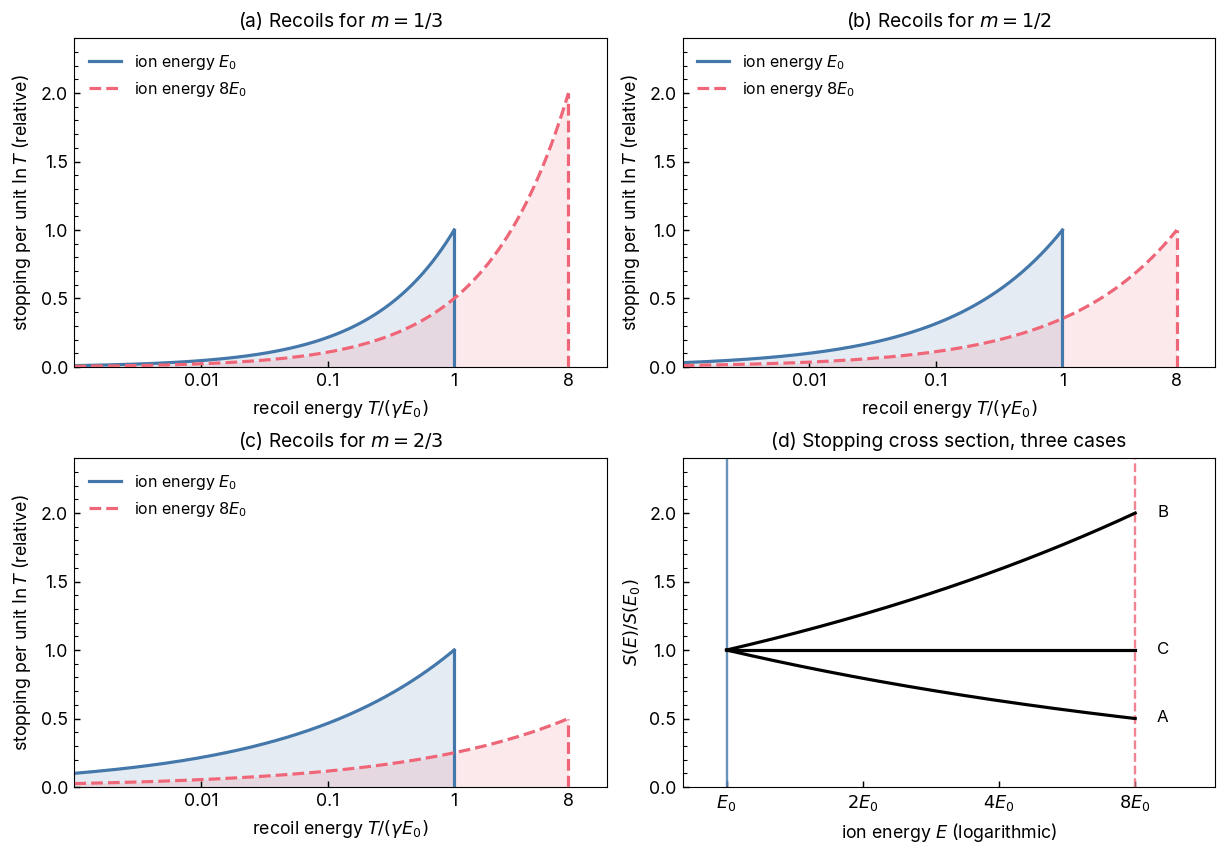

**Q:** The curves in (d) carry letters but no $m$. Can I match them to (a)–(c) by measuring the shaded areas? And can I get the share of the faster ion's nuclear stopping that comes from recoils the slower ion can't produce?

**A:** Yes to both, but read heights instead of measuring areas.

The panels use the power-law cross section $d\sigma = C E^{-m}T^{-1-m}dT$, with recoil energy $T$ up to $\gamma E$ and the same $C$ and $m$ at both ion energies $E$. Per unit $\ln T$, the stopping is proportional to $E^{-m}T^{1-m}$, an exponential in $\ln T$. Its integral from zero up to any $T$ is therefore the height at that $T$ divided by $1-m$. Within one panel, heights stand in for accumulated areas.

**Matching the curves.** The full area is the stopping cross section $S$, so $S(8E_0)/S(E_0)$ is the ratio of the two peak heights. The blue peak is 1 in every panel, so the salmon peak is already the answer: carry its height across to the dashed vertical in (d) and see which curve ends there. Three peaks settle three letters.

Pixel counting would do worse, because the axis stops at 0.001 and cuts off the soft recoils. In (c) the blue curve enters the frame at about 0.1, so about 10% of its area lies outside. For the salmon curve it is about 5%. The visible areas would give $0.95\times0.5/0.90\approx0.53$, where the peaks give 0.5.

**The share from new recoils.** Follow the blue vertical at $T=\gamma E_0$ down to where the salmon curve crosses it. That height, divided by the salmon peak, is the fraction of the faster ion's stopping from recoils that the slower ion can also produce. The remainder is new. In (b) the crossing is at about 0.35 and the peak at 1, so about 65% is new. Repeat this in (a) and (c) and you'll find that the new share shrinks as $m$ grows, reaching one half in (c).

**What this says about $m=1/2$.** The same reading shows why $E$ drops out of $S\propto E^{1-2m}$. In (b), going to $8E_0$ removes the blue-only wedge between the curves, worth $1-0.35$ in height units. It adds the salmon-only piece to the right of the blue vertical, also worth $1-0.35$. The totals agree although the recoil spectra don't: most of the faster ion's loss has moved into collisions harder than any the slower ion can make. A constant $S$ therefore doesn't justify carrying a recoil spectrum, or a damage estimate built on one, from one energy to another.

One caution if you apply this to real ion–atom pairs: with a screened potential the effective $m$ drifts upward with energy, so a factor of 8 in $E$ may be too wide for a single value.